# Prediction: the delta well in an oscillating field

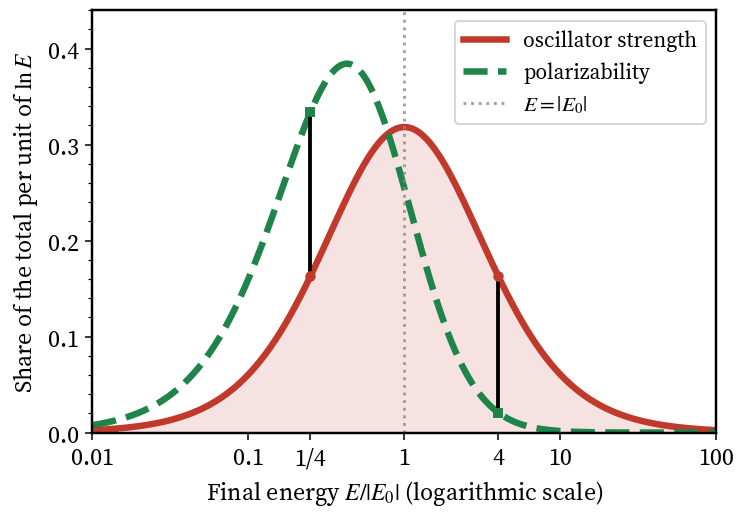

An electron is bound at energy $E_0$ in a one-dimensional delta well, an exactly solvable model with a single bound state. Light can lift it only into the continuum, to a final energy $E>0$.

**The red curve: what is available.** It shows how the oscillator strength is spread over final energies. On this axis equal areas are equal shares, and the curve is symmetric about the dotted line, so half the strength lies on each side. The two red dots are equally high: narrow strips of equal width on this axis, one at each dot, hold equal strength.

**The green curve: what a static field uses.** Each transition responds like a spring-bound charge with natural frequency set by the transition energy $\omega=E+|E_0|$. A constant force stretches it in proportion to $1/\omega^2$. At the two marks $\omega$ is $1.25\,|E_0|$ and $5\,|E_0|$, so the responses of the two strips should differ by a factor $(5/1.25)^2=16$. Check this against the heights of the green squares.

**The change.** Let the weak field oscillate, with photon energy $\Omega=\tfrac34|E_0|$. One photon still cannot free the electron. A driven oscillator without damping responds as

$$\frac{1}{\omega^2-\Omega^2}$$

instead of $1/\omega^2$. The red curve stays exactly where it is, since it belongs to the well and not to the field. Only the green one must be redrawn.

In units of $|E_0|^2$, the left mark has $\omega^2-\Omega^2=1.5625-0.5625=1$, so its response grows by 56%. At the right mark, $25$ becomes $24.44$, a gain of only 2%. Integrated over the whole red curve, the polarizability grows by 48%.

The green curve shows shares, so each gain has to be compared with that 48%:

- **Left square:** its share is multiplied by $1.56/1.48$. It rises slightly, to about 0.35.
- **Right square:** its share is multiplied by $1.02/1.48$. It falls by nearly a third, although its own response has grown.

**The predicted curve.** The gain equals the average at $E\approx0.32\,|E_0|$. To the left of this energy the new green curve runs above the old one, and to the right it runs below. Find 0.32 on the axis, between the left mark and the green summit: the present summit is on the losing side. The new maximum should therefore lie further left, near $0.34\,|E_0|$, and be a little *lower*, at about 0.37. The crossing with the red curve should move left too, to about $0.65\,|E_0|$.

So the polarizability increases by almost half while the peak of its distribution sinks. The area under the green curve is fixed at one, and tuning the field towards threshold spreads that area further into the low-energy flank.